A pair source emits signal and idler photons together, and a click in the idler arm heralds the signal pulse. The figure compares the calculated photon statistics of such a pulse, after a signal path that transmits 30%, with those of a laser pulse of equal mean. The model has one mode per arm and no noise. The correlation $g=\langle n(n-1)\rangle/\langle n\rangle^2$ of the heralded pulse isn't drawn, but three of the markers suffice to estimate it.

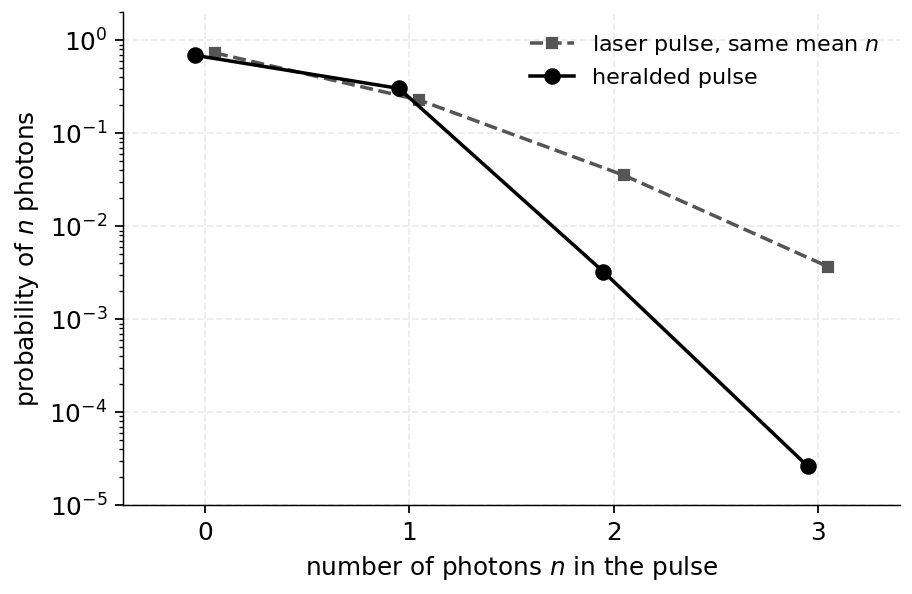

Let $p_n$ be the heralded probabilities (black), $q_n$ the laser's (grey), and $m$ their common mean. The laser is Poissonian, so $q_2/q_0=m^2/2$. This eliminates the mean:

$$g=\frac{1}{m^2}\sum_n n(n-1)\,p_n=\frac{q_0}{q_2}\left(p_2+3p_3+6p_4+\dots\right).$$

Every term is non-negative, hence

$$g\ \ge\ q_0\,\frac{p_2}{q_2}.$$

The vertical gap between the markers at $n=2$ gives $p_2/q_2$; the grey marker at $n=0$ supplies the remaining factor. Read them and multiply.

How tight is the bound? From $n=2$ to $n=3$ the black markers drop by about two decades, so the term $3p_3$ raises the estimate by only 2–3%. In this model, all higher terms together add less than 0.1%.

Now test your number against the source settings: $\mu=0.02$ mean pairs per pulse before heralding, and herald efficiency $\eta=0.2$. The herald can't count photons, and two pairs make it click $2-\eta$ times as often as one. At low gain this gives

$$g\approx 2(2-\eta)\mu=0.072,$$

which is about 5% above the full model value. Your three-marker product lies 2–3% below that value, because it is a lower bound. The two gaps add, so it should fall about 7% short of 0.072, give or take your reading error.

The path loss doesn't enter this prediction. Independent loss with transmission $T$ multiplies both $\langle n(n-1)\rangle$ and $\langle n\rangle^2$ by $T^2$. Your estimate therefore also describes the heralded light before the lossy path, although most of the pulses plotted here are empty.